Dear colleague,

You want to know which film composition belongs to given vapour pressures of the two metals. For a film $A_xB_{1-x}C$ in equilibrium with monatomic vapours of $A$ and $B$, the answer is

$$\frac{x}{1-x}\,\exp\!\left[\frac{W(1-2x)}{RT}\right]=\frac{K_A\,p_A}{K_B\,p_B}.$$

Here $W$ is the interaction parameter of the film, and $K_A$ and $K_B$ are the formation constants of pure solid $AC$ and $BC$ from the vapours. The pressure of $C$ cancels from this ratio, but equilibrium still fixes its value. I derive both statements, then settle which root to take when the equation has several, and finish with your Ga–In–P case.

## Premises and conventions

1. The film is one uniform solid phase. $A$ and $B$ share one sublattice and $C$ fills the other, so the film is a mixture of $AC$ and $BC$ with mole fractions $x$ and $1-x$.
2. Film and adjacent gas are in equilibrium at temperature $T$. All pressures are partial pressures at the film surface.
3. The vapours are ideal gases. $A$ and $B$ arrive as atoms, and $C$ arrives as molecules $C_m$. I write $p_C$ for the partial pressure of $C_m$ and $p^\circ$ for the standard pressure.
4. Strain and surface energies are left out of the model, and the Gibbs energies of the solids are taken as independent of pressure.
5. The mixture is regular. With $n_A$ moles of $AC$, $n_B$ moles of $BC$ and $n=n_A+n_B$, the Gibbs energy of the film is

$$G=n_A g_{AC}+n_B g_{BC}+RT\left[n_A\ln\frac{n_A}{n}+n_B\ln\frac{n_B}{n}\right]+W\,\frac{n_An_B}{n}.$$

The molar Gibbs energies of the pure solids are $g_{AC}$ and $g_{BC}$. The parameter $W$ is an energy per mole of formula units. It does not depend on $x$ and may have either sign. I abbreviate $w=W/RT$.

## Chemical potentials in the film

The chemical potential of $AC$ is the derivative of $G$ with respect to $n_A$ at fixed $n_B$. For the entropy term, write the bracket as $n_A\ln n_A+n_B\ln n_B-n\ln n$. Since $\partial n/\partial n_A=1$, its derivative is

$$\ln n_A+1-\ln n-1=\ln\frac{n_A}{n}=\ln x .$$

For the interaction term, the quotient rule gives

$$\frac{\partial}{\partial n_A}\frac{n_An_B}{n}=\frac{n_B\,n-n_An_B}{n^2}=\frac{n_B^2}{n^2}=(1-x)^2 .$$

The same steps with $A$ and $B$ exchanged give the other potential. Together,

$$\mu_{AC}=g_{AC}+RT\ln x+W(1-x)^2,$$

$$\mu_{BC}=g_{BC}+RT\ln(1-x)+Wx^2 .$$

## Equilibrium with the gas

The two deposition reactions are

$$A(g)+\tfrac1m C_m(g)\rightleftharpoons AC(\text{film}),\qquad B(g)+\tfrac1m C_m(g)\rightleftharpoons BC(\text{film}).$$

Let the first advance by $d\xi$ moles at constant temperature and total pressure. The Gibbs energy of gas plus film changes by

$$dG_{\text{tot}}=\left(\mu_{AC}-\mu_A-\tfrac1m\mu_{C_m}\right)d\xi .$$

The film contains $AC$ and the gas contains the reactants, so $d\xi$ can take either sign. At a minimum of $G_{\text{tot}}$ the bracket must therefore vanish. The same holds for the second reaction:

$$\mu_{AC}=\mu_A+\tfrac1m\mu_{C_m},\qquad \mu_{BC}=\mu_B+\tfrac1m\mu_{C_m}.$$

Both conditions contain the same contribution $\mu_{C_m}/m$, because each formula unit takes up one atom of $C$ from the same gas.

For an ideal gas, $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$. Define the standard Gibbs energy of formation of pure $AC$ from the vapours, and its equilibrium constant, by

$$\Delta G_A=g_{AC}-\mu_A^\circ-\tfrac1m\mu_{C_m}^\circ,\qquad K_A=e^{-\Delta G_A/RT},$$

and define $\Delta G_B$ and $K_B$ likewise. These constants refer to atomic metal vapour as the reactant and to one formula unit of solid as the product. Inserting the potentials into the first condition gives

$$\Delta G_A+RT\ln x+W(1-x)^2=RT\ln\frac{p_A}{p^\circ}+\frac{RT}{m}\ln\frac{p_C}{p^\circ}.$$

Divide by $RT$, move $\Delta G_A/RT=-\ln K_A$ to the right and exponentiate. With $q=(p_C/p^\circ)^{1/m}$, the two conditions become

$$x\,e^{w(1-x)^2}=K_A\frac{p_A}{p^\circ}\,q,\tag{1}$$

$$(1-x)\,e^{wx^2}=K_B\frac{p_B}{p^\circ}\,q.\tag{2}$$

## The distribution law

Divide (1) by (2). The factor $q$ cancels, and so does $p^\circ$. The exponent on the left becomes

$$w\left[(1-x)^2-x^2\right]=w(1-2x).$$

Hence

$$\boxed{\frac{x}{1-x}\,e^{w(1-2x)}=r,\qquad r=\frac{K_Ap_A}{K_Bp_B}}\tag{3}$$

which is the law stated at the start. The cancellation has a direct chemical reading. Subtracting the second deposition reaction from the first leaves the exchange

$$A(g)+BC(\text{film})\rightleftharpoons B(g)+AC(\text{film}),$$

in which no gaseous $C$ takes part.

Equation (3) replaces one of the two equilibrium conditions, and the other remains. To write it symmetrically, solve (1) for $x$ and (2) for $1-x$, and add. The left sides sum to one, so

$$\frac1q=K_A\frac{p_A}{p^\circ}e^{-w(1-x)^2}+K_B\frac{p_B}{p^\circ}e^{-wx^2}.\tag{4}$$

Once you choose $T$, $p_A$ and $p_B$, equation (3) supplies $x$ and equation (4) supplies the pressure of $C$ at which this film neither grows nor evaporates. If you scale $p_A$ and $p_B$ by a common factor, $x$ stays the same and the required $q$ changes by the inverse factor.

## Which root is the film?

Take the logarithm of (3) and call its left side

$$F(x)=\ln\frac{x}{1-x}+w(1-2x),\qquad F(x)=\ln r.$$

Its slope is

$$F'(x)=\frac{1}{x(1-x)}-2w .$$

Since $x(1-x)\le\tfrac14$, the first term is at least 4. For $w\le2$, that is $W\le2RT$, the slope is therefore positive, except at the single point $x=\tfrac12$ when $w=2$. So $F$ increases strictly. It runs from $-\infty$ to $+\infty$, and each $r>0$ gives one composition.

For $w>2$ the slope is negative between the two points

$$x_\pm=\tfrac12\left(1\pm\sqrt{1-2/w}\right),$$

and some values of $r$ then have three roots. To choose among them, consider the Gibbs energy of forming one mole of film of arbitrary composition $x$ from the gas at fixed pressures. Per mole, the film has the Gibbs energy $G/n$, and it consumes $x$ moles of $A$, $1-x$ moles of $B$ and $1/m$ mole of $C_m$. Inserting the definitions of $K_A$ and $K_B$ and collecting the terms in $x$ gives

$$\frac{\Delta G(x)}{RT}=f(x)-\ln\!\left(K_B\frac{p_B}{p^\circ}q\right),$$

$$f(x)=x\ln x+(1-x)\ln(1-x)+wx(1-x)-x\ln r .$$

In stable equilibrium the existing film has $\Delta G=0$ and no other composition has $\Delta G<0$; otherwise that other composition would deposit. The film therefore sits at the lowest value of $f$. Differentiation gives

$$f'(x)=\ln\frac{x}{1-x}+w(1-2x)-\ln r=F(x)-\ln r,$$

so the condition $f'=0$ is the distribution law again. The slope of $f$ tends to $-\infty$ at $x=0$ and to $+\infty$ at $x=1$, which places the minimum inside the interval.

Now compare a composition with its mirror image. The first three terms of $f$ are unchanged when $x$ and $1-x$ are exchanged, so

$$f(x)-f(1-x)=-(2x-1)\ln r .$$

For $r>1$, each composition above $\tfrac12$ has a lower $f$ than its mirror image. The point $x=\tfrac12$ itself has $f'=-\ln r\ne0$ and is no minimum. The stable film therefore has $x>\tfrac12$.

There is one root in that range. For $w>2$, $F$ starts from zero at $x=\tfrac12$, falls until $x_+$ and then rises to $+\infty$, so it meets the positive value $\ln r$ once. For $r<1$ the mirrored argument gives one root below $\tfrac12$. The rule for you is short:

- if $K_Ap_A>K_Bp_B$, take the root with $x>\tfrac12$;
- if $K_Ap_A<K_Bp_B$, take the root with $x<\tfrac12$.

At $r=1$ and $w>2$, the two outer roots have equal $f$ and can coexist, so the stable composition jumps as $r$ passes through one. At $r=1$ and $w\le2$ the composition is $x=\tfrac12$, whatever the value of $w$.

## What a small error does

You control the pressures with finite accuracy, and $K_A$, $K_B$ and $W$ also carry errors. Differentiating $F(x)=\ln r$ with respect to $x$, $w$ and $r$ gives

$$F'(x)\,dx+(1-2x)\,dw=d\ln r .$$

Solving for $dx$,

$$dx=S\left[d\ln\frac{p_A}{p_B}+\frac{d(\Delta G_B-\Delta G_A)}{RT}+(2x-1)\,dw\right],$$

$$S=\frac{1}{F'(x)}=\frac{x(1-x)}{1-2w\,x(1-x)} .\tag{5}$$

The second term follows from $\ln(K_A/K_B)=(\Delta G_B-\Delta G_A)/RT$, taken at fixed $T$. At a given composition, a positive $W$ with $w<2$ makes the denominator smaller than one and so makes $x$ more sensitive to the pressure ratio.

The interaction also shifts the composition itself. For $W=0$, equation (3) gives $x_{\text{id}}=r/(1+r)$. Let $r>1$ and $0<w<2$. Then $x_{\text{id}}>\tfrac12$, and

$$F(x_{\text{id}})=\ln r+w(1-2x_{\text{id}})<\ln r .$$

Because $F$ increases, the root of (3) lies above $x_{\text{id}}$. A positive interaction parameter thus enriches the film further in the constituent that $r$ already favours.

## Your case: Ga$_x$In$_{1-x}$P at 920 K

Set $A=$ Ga, $B=$ In and $C=$ P, with phosphorus supplied as P$_2$, so $m=2$. The standard pressure is 100000 Pa. I treat a model film with these assumed parameters:

- interaction parameter $W$ = 12 kJ/mol;
- $\Delta G_A$ = −220 kJ/mol for GaP from Ga(g) and ½ P$_2$(g);
- $\Delta G_B$ = −185 kJ/mol for InP from In(g) and ½ P$_2$(g).

The results below belong to this model. Let the metal pressures at the surface be $p_{\text{Ga}}$ = 2 × 10⁻⁶ Pa and $p_{\text{In}}$ = 1 × 10⁻⁴ Pa.

**Constants.** The formation constants are $K_A$ = 3.09 × 10¹² and $K_B$ = 3.19 × 10¹⁰. The reduced interaction is $w$ = 1.57, which is below 2, so the law has one root.

**Composition.** The right side of (3) is $r$ = 1.94. Solving

$$\ln\frac{x}{1-x}+w(1-2x)=\ln r$$

numerically gives $x$ = 0.856. With $W=0$ the same pressures would give $x_{\text{id}}$ = 0.660. The film is richer in GaP than the ideal mixture, as the inequality above requires.

Solving (3) for $x$ is repeated in the figure over a range of gallium pressures, with $T$ = 920 K, $p_{\text{In}}$ = 1 × 10⁻⁴ Pa and the formation energies held fixed, for $W$ = 12 kJ/mol and for $W=0$. The two curves cross at $x=\tfrac12$, where $r=1$. There the curve with interaction is the steeper one, and it lies above the ideal curve at higher gallium pressures and below it at lower ones.

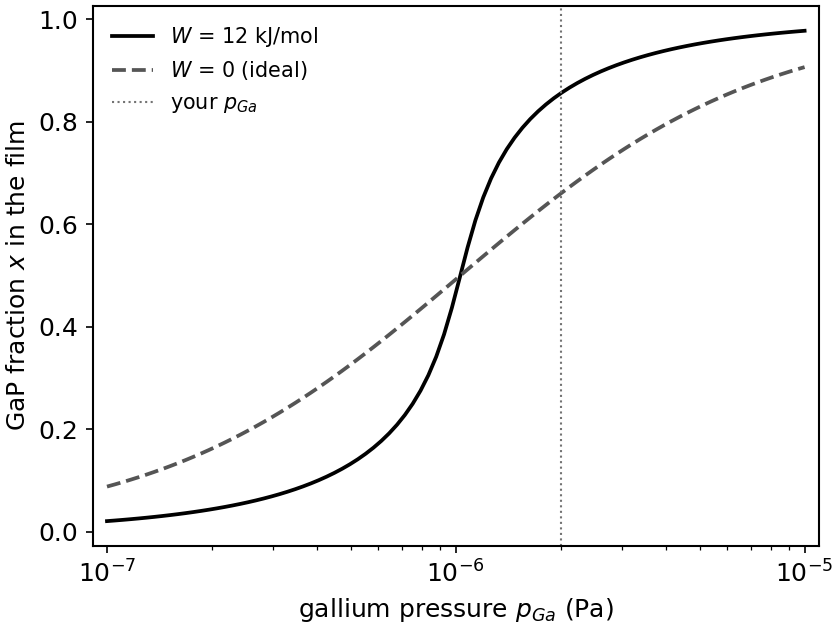

**Phosphorus pressure.** Equation (2) with $q=(p_{\text{P}_2}/p^\circ)^{1/2}$ gives

$$p_{\text{P}_2}=p^\circ\left[\frac{(1-x)\,e^{wx^2}}{K_B\,p_{\text{In}}/p^\circ}\right]^2,$$

which is 20.4 Pa. This is the P$_2$ pressure at which the film is in equilibrium with the two metal vapours.

**Sensitivity.** Equation (5) gives $S$ = 0.202. To first order, raising $p_{\text{Ga}}/p_{\text{In}}$ by 1 percent raises $x$ by 0.0020. An increase of 1 kJ/mol in $\Delta G_B-\Delta G_A$ raises it by 0.026, and the same increase in $W$ raises it by 0.019.